# Exchange splitting of an attracting ⁴⁰K pair in a one-dimensional trap

## Problem

I take two ⁴⁰K atoms, each of mass $m=$ 39.964 amu, as identical fermions with two internal states, ↑ and ↓, which I treat as a spin 1/2. My model confines them to a line, holds them in a spin-independent harmonic trap and lets them interact through a contact potential:

$$H=\sum_{i=1}^{2}\left(-\frac{\hbar^2}{2m}\frac{\partial^2}{\partial x_i^2}+\frac12 m\omega^2x_i^2\right)+g\,\delta(x_1-x_2).$$

The assumed trap frequency is $\omega/2\pi=$ 2000 Hz. The assumed coupling is $g=$ −7.0 × 10⁻³⁶ J m, where the negative sign means attraction. Every number below belongs to this model. The centre of mass is in its ground state, and I define the exchange splitting as $J=E_T-E_S$, the energy of the lowest triplet minus that of the singlet under discussion.

1. Find the oscillator length of the relative motion, the dimensionless coupling and the energy of the lowest triplet.
2. Derive the equation for the singlet energies.
3. Decide which singlet meets the lowest triplet as $g\to-\infty$, and find the energy of the lowest singlet.
4. Derive the $1/g$ law for $J$ with its first correction, and compare both with the root of the level equation.
5. Show that the singlet function approaches the modulus of the triplet function, and find their overlap at the given $g$.
6. The pair starts with the spatial density of the lowest triplet and with the ↑ atom to the right of the ↓ atom. Find a lower bound on the probability that the spins have changed places after the time $\pi\hbar/|J|$.

## Solution

### 1. Relative motion and the triplet

I use $X=(x_1+x_2)/2$ and $x=x_1-x_2$. The Hamiltonian separates into an oscillator of mass $2m$ in $X$ and a relative part with the reduced mass $\mu=m/2$:

$$H_{\rm rel}=-\frac{\hbar^2}{2\mu}\frac{d^2}{dx^2}+\frac12\mu\omega^2x^2+g\,\delta(x).$$

The centre-of-mass energy $\hbar\omega/2$ is common to all the states I need, so I leave it out of every energy. With

$$a=\sqrt{\frac{\hbar}{\mu\omega}},\qquad y=\frac{x}{a},\qquad \gamma=\frac{g}{\hbar\omega a},\qquad E=\hbar\omega\left(\nu+\frac12\right),$$

the Schrödinger equation becomes

$$-\frac12u''+\frac12y^2u+\gamma\,\delta(y)\,u=\left(\nu+\frac12\right)u. \tag{1}$$

The data give $\mu=$ 3.32 × 10⁻²⁶ kg and $\omega=$ 1.26 × 10⁴ s⁻¹, so that $\hbar\omega=$ 1.33 × 10⁻³⁰ J and $a=$ 503 nm. The unit of coupling is $\hbar\omega a=$ 6.66 × 10⁻³⁷ J m, and therefore

$\gamma=$ (−7.00 × 10⁻³⁶ J m)/(6.66 × 10⁻³⁷ J m) = −10.50.

Exchanging the atoms leaves $X$ unchanged and reverses $y$. The total state of two fermions is antisymmetric, so the antisymmetric spin singlet goes with an even function of $y$, and the symmetric spin triplet goes with an odd one.

An odd function vanishes at $y=0$, where the contact term acts. The triplet states are therefore the odd oscillator states for any $g$. The lowest, normalised in $y$, is

$$\varphi_1(y)=\frac{\sqrt2}{\pi^{1/4}}\,y\,e^{-y^2/2},\qquad E_T=\frac32\hbar\omega,\qquad \varphi_1'(0)^2=\frac{2}{\sqrt\pi}. \tag{2}$$

In frequency units, with $h=2\pi\hbar$, this is $E_T/h=$ 3000 Hz.

### 2. The singlet levels

I integrate (1) across the origin. The function is continuous there and its slope jumps by $2\gamma u(0)$. For an even function $u'(0^-)=-u'(0^+)$, so the condition is

$$u'(0^+)=\gamma\,u(0). \tag{3}$$

For $y>0$ the substitution $u=e^{-y^2/2}w(y^2)$ turns (1) into Kummer's equation. I write $M(p,q,z)$ for its regular solution, which has $M(p,q,0)=1$. Two independent solutions of (1) are then $e^{-y^2/2}M(-\nu/2,1/2,y^2)$, with value 1 and slope 0 at the origin, and $y\,e^{-y^2/2}M((1-\nu)/2,3/2,y^2)$, with value 0 and slope 1. I choose the scale $u(0)=1$. Condition (3) fixes the combination:

$$u_\nu(y)=e^{-y^2/2}\left[M\!\left(-\frac\nu2,\frac12,y^2\right)+\gamma\,|y|\,M\!\left(\frac{1-\nu}{2},\frac32,y^2\right)\right]. \tag{4}$$

For large positive $z$ the growing part of Kummer's function is $\Gamma(q)\,e^z z^{p-q}/\Gamma(p)$. Both terms of (4) then carry the same power of $y$, and the growing part of $u_\nu$ is

$$\sqrt\pi\left[\frac{1}{\Gamma(-\nu/2)}+\frac{\gamma}{2\,\Gamma\big((1-\nu)/2\big)}\right]y^{-\nu-1}e^{y^2/2}.$$

A normalisable state needs the bracket to vanish. This gives the level equation

$$\frac{g}{\hbar\omega a}=\gamma(\nu)=-2\,\frac{\Gamma\big((1-\nu)/2\big)}{\Gamma(-\nu/2)}, \tag{5}$$

which holds for either sign of $g$.

I also need the norm $N=\int_{-\infty}^{\infty}u_\nu^2\,dy$. The Hellmann–Feynman theorem applied to (1) gives $d\nu/d\gamma=u_\nu(0)^2/N=1/N$. Taking the logarithmic derivative of (5), with $\psi=\Gamma'/\Gamma$ the digamma function, I get

$$N=\frac{d\gamma}{d\nu}=\frac{\gamma}{2}\left[\psi\!\left(-\frac\nu2\right)-\psi\!\left(\frac{1-\nu}{2}\right)\right]. \tag{6}$$

### 3. Choosing the branch

The function $\gamma(\nu)$ has zeros at $\nu=0,2,4,\dots$, which are the even levels of the free oscillator, and poles at $\nu=1,3,5,\dots$, which are the triplet levels. Since $N>0$, equation (6) shows that it increases between neighbouring poles and also throughout $\nu<1$.

For $g>0$ the lowest root therefore lies in $0<\nu<1$ and rises to the triplet as $g\to+\infty$. For $g<0$ there is one root with $\nu<0$, and one in each of the intervals $1<\nu<2$, $3<\nu<4$ and so on.

I look first at the root with $\nu<0$. With $z=-\nu/2$, Stirling's series gives

$$\left[\frac{\Gamma(z+1/2)}{\Gamma(z)}\right]^2=z-\frac14+O(1/z).$$

At large $|\gamma|$, equation (5) thus reads $\gamma^2\simeq-2\nu-1$, and the energy is

$$E_b\simeq-\frac{\gamma^2}{2}\hbar\omega=-\frac{\mu g^2}{2\hbar^2}. \tag{7}$$

The trap frequency has dropped out: this state is a pair bound by the contact attraction. Solving (5) numerically, I find $\nu_b=$ −55.66, or $E_b/h=$ −1.103 × 10⁵ Hz. Equation (7) gives −1.103 × 10⁵ Hz. This lowest singlet falls without bound as $g\to-\infty$, so it moves away from the triplet.

The level that meets the triplet is the second singlet. It starts from $\nu=2$ at $g=0$ and descends towards $\nu=1$ as the attraction grows. From here on $E_S$ denotes this level on the attractive side, and the lowest singlet on the repulsive side.

### 4. The exchange splitting

I put $\nu=1-\varepsilon$, so that $J=\hbar\omega\,\varepsilon$. On my branch $\varepsilon$ is negative. To take the pole out of (5), I invert the equation and use $\Gamma(\varepsilon/2)=(2/\varepsilon)\,\Gamma(1+\varepsilon/2)$:

$$\frac1\gamma=-\frac{\varepsilon}{4}\,\frac{\Gamma(-1/2+\varepsilon/2)}{\Gamma(1+\varepsilon/2)}.$$

The ratio of gamma functions is now analytic at $\varepsilon=0$. With $\Gamma(-1/2)=-2\sqrt\pi$ and $\psi(-1/2)-\psi(1)=2-2\ln2$, its Taylor expansion yields

$$\frac1\gamma=\frac{\sqrt\pi}{2}\,\varepsilon\left[1+(1-\ln2)\,\varepsilon+O(\varepsilon^2)\right]. \tag{8}$$

I define the small parameter $\eta=2/(\sqrt\pi\,\gamma)$ and invert the series to get $\varepsilon=\eta-(1-\ln2)\eta^2+O(\eta^3)$. In physical units,

$$J=J_1\left[1-(1-\ln2)\,\eta+O(\eta^2)\right],\qquad J_1=\frac{2(\hbar\omega)^2a}{\sqrt\pi\,g}. \tag{9}$$

This is the $1/g$ law. Its premises are the model Hamiltonian and $|\gamma|\gg1$, with either sign of $g$. Equation (8) is analytic through $\varepsilon=0$, so the repulsive and attractive branches form one smooth level as a function of $1/g$, and this level crosses the triplet at $1/g=0$.

With my data the leading term is

$J_1=$ 2 × (1.33 × 10⁻³⁰ J)² × (5.03 × 10⁻⁷ m)/[√π × (−7.00 × 10⁻³⁶ J m)] = −1.42 × 10⁻³¹ J,

or $J_1/h=$ −214.9 Hz. The expansion parameter is $\eta=$ −0.1074, so the first correction multiplies $J_1$ by 1.033 and gives −221.9 Hz.

For comparison I solve (5) numerically in $1<\nu<2$ and find $\nu=$ 1.1099. At this root $\Gamma((1-\nu)/2)=$ −18.83 and $\Gamma(-\nu/2)=$ −3.586, and $-2$ times their ratio returns my $\gamma$. Hence $\varepsilon=$ −0.1099 and

$J=$ −1.46 × 10⁻³¹ J, that is, $J/h=$ −219.8 Hz.

The leading term underestimates $|J|$ by 2.2 %. The corrected value overestimates it by 0.98 %, which is the smaller error.

How far from infinite coupling does the $1/g$ law hold? The plot shows $J/h$ against $1/\gamma$ at fixed $\omega/2\pi=$ 2000 Hz: the root of (5) passes smoothly through zero from the attractive to the repulsive side, with $J_1$ as its tangent. Both forms of (9) lie close to the root at my coupling, $1/\gamma=$ −0.0952, but towards the edges of the plot they depart from it, and the first correction there improves on $J_1$ only on the repulsive side.

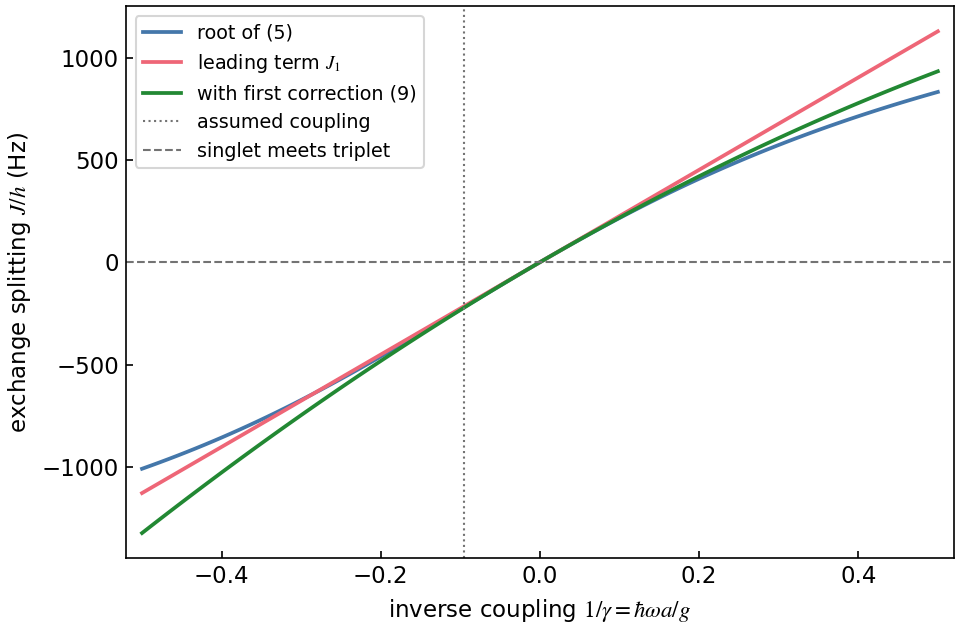

With spins measured in units of $\hbar$, the product $\mathbf S_1\cdot\mathbf S_2$ equals $1/4$ in a triplet and $-3/4$ in a singlet. Within the four states formed by this singlet and the lowest triplet, I can therefore write

$$H_{\rm eff}=E_T+J\left(\mathbf S_1\cdot\mathbf S_2-\frac14\right).$$

Since $J<0$, the exchange among these four states is ferromagnetic: the triplet lies below the singlet. The ground state of the full Hamiltonian is still the bound singlet of part 3.

### 5. Fermionisation

I want the overlap of the singlet with the even function $|\varphi_1|$. On $y>0$ both $u_\nu$ and $\varphi_1$ obey the free oscillator equation, with eigenvalues $\nu+1/2$ and $3/2$. I multiply each equation by the other function, subtract, and integrate over the half-line. The potential terms cancel and the kinetic terms leave a boundary term:

$$(\nu-1)\int_0^\infty\varphi_1u_\nu\,dy=-\frac12\Big[\varphi_1u_\nu'-u_\nu\varphi_1'\Big]_0^\infty=-\frac12\varphi_1'(0).$$

Over the whole line this means $\int|\varphi_1|\,u_\nu\,dy=\varphi_1'(0)/\varepsilon$. I define the normalised singlet function as $\chi=\operatorname{sgn}(\varepsilon)\,u_\nu/\sqrt N$, which makes the overlap positive. Using (2), its square is

$$P=\left(\int_{-\infty}^{\infty}|\varphi_1|\,\chi\,dy\right)^2=\frac{2}{\sqrt\pi\,\varepsilon^2N}. \tag{10}$$

I made no expansion here, so (10) holds for every singlet level with its own $\varepsilon$ and $N$.

By (8), $\gamma$ equals $2/(\sqrt\pi\,\varepsilon)$ plus a function analytic at $\varepsilon=0$. Thus $N=-d\gamma/d\varepsilon=2/(\sqrt\pi\,\varepsilon^2)+O(1)$, and (10) gives $1-P=O(\varepsilon^2)$. It follows that

$$\int_{-\infty}^{\infty}\big(\chi-|\varphi_1|\big)^2dy=2\left(1-\sqrt P\right)\longrightarrow0\qquad(|g|\to\infty).$$

The singlet converges in norm to the modulus of the triplet function. Its energy and its spatial probability density become those of two non-interacting fermions in the same spin state, while its relative wave function remains even. This is fermionisation.

At the given coupling, (6) gives $N=$ 94.5, and (10) gives $P=$ 0.9890. For the bound pair the same formulas give $P_b=$ 0.0037.

At finite negative $g$ the singlet changes sign near the origin. Equation (4) begins as $u_\nu=1+\gamma|y|+O(y^2)$, so for large $|\gamma|$ it has nodes at

$$|x|\simeq\frac{a}{|\gamma|}=\frac{\hbar^2}{\mu|g|}.$$

This estimate is 47.9 nm, and the numerical zero of (4) lies at 47.4 nm. As $g\to-\infty$ the two nodes close in on the origin, where $|\varphi_1|$ has its zero.

To follow the approach to the limit, I repeat the calculation at twice and four times the coupling in the same trap.

| Coupling | $\gamma$ | $J/h$ from (5), Hz | $J_1/h$, Hz | $J/J_1$ | $1-P$ |
|---|---|---|---|---|---|
| $g$ | −10.5 | −219.8 | −214.9 | 1.023 | 0.011 |
| $2g$ | −21.0 | −108.9 | −107.4 | 1.014 | 0.0026 |
| $4g$ | −42.0 | −54.13 | −53.72 | 1.008 | 6.4 × 10⁻⁴ |

The ratio $J/J_1$ falls towards 1, and $1-P$ drops by about a factor of four at each doubling, in agreement with its order $\varepsilon^2$.

### 6. Exchange of the two spins

I write the spin singlet and the triplet of zero projection as

$$|S\rangle=\frac{|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle}{\sqrt2},\qquad|T_0\rangle=\frac{|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle}{\sqrt2}.$$

Atom 1 is on the right when $y>0$. With $\theta$ the unit step function, I take as the antisymmetric initial state with ↑ on the right

$$\Psi(0)=\varphi_1\big[\theta(y)\,|{\uparrow\downarrow}\rangle+\theta(-y)\,|{\downarrow\uparrow}\rangle\big]=\frac{|\varphi_1|\,|S\rangle+\varphi_1\,|T_0\rangle}{\sqrt2}.$$

The triplet part is stationary. I expand $|\varphi_1|$ in the complete set of even eigenfunctions $\chi_k$, which includes the bound pair. By (10) the coefficients are $\sqrt{P_k}$, and completeness gives $\sum_kP_k=1$. After removing the common phase $e^{-iE_Tt/\hbar}$, the spatial function of the singlet part is

$$s(y,t)=\sum_k\sqrt{P_k}\,\chi_k(y)\,e^{i\varepsilon_k\omega t}.$$

The amplitude of $|{\uparrow\downarrow}\rangle$ is $(\varphi_1+s)/2$, and that of $|{\downarrow\uparrow}\rangle$ is $(\varphi_1-s)/2$. The ↑ atom is on the left in the first component for $y<0$ and in the second for $y>0$. Parity makes these two contributions equal, so the probability that the spins have changed places is

$$W(t)=\frac12\int_0^\infty|\varphi_1-s|^2\,dy=\frac12-\frac12\sum_kP_k\cos(\varepsilon_k\omega t). \tag{11}$$

At $t_{\rm ex}=\pi\hbar/|J|$ the cosine of the fermionised level equals $-1$. All the other levels together have the weight $1-P$, and none of their cosines exceeds 1. Hence

$$W(t_{\rm ex})\ge\frac12+\frac P2-\frac{1-P}{2}=P.$$

With the splitting from part 4,

$t_{\rm ex}=$ π × (1.05 × 10⁻³⁴ J s)/(1.46 × 10⁻³¹ J) = 2.27 ms,

which is 4.55 trap periods. At that time the spins have changed places with a probability of at least $P=$ 0.9890. By (9) and (10), at large $|g|$ the exchange time grows in proportion to $|g|$, while the bound $1-P$ on the probability of finding the original order falls as $1/g^2$.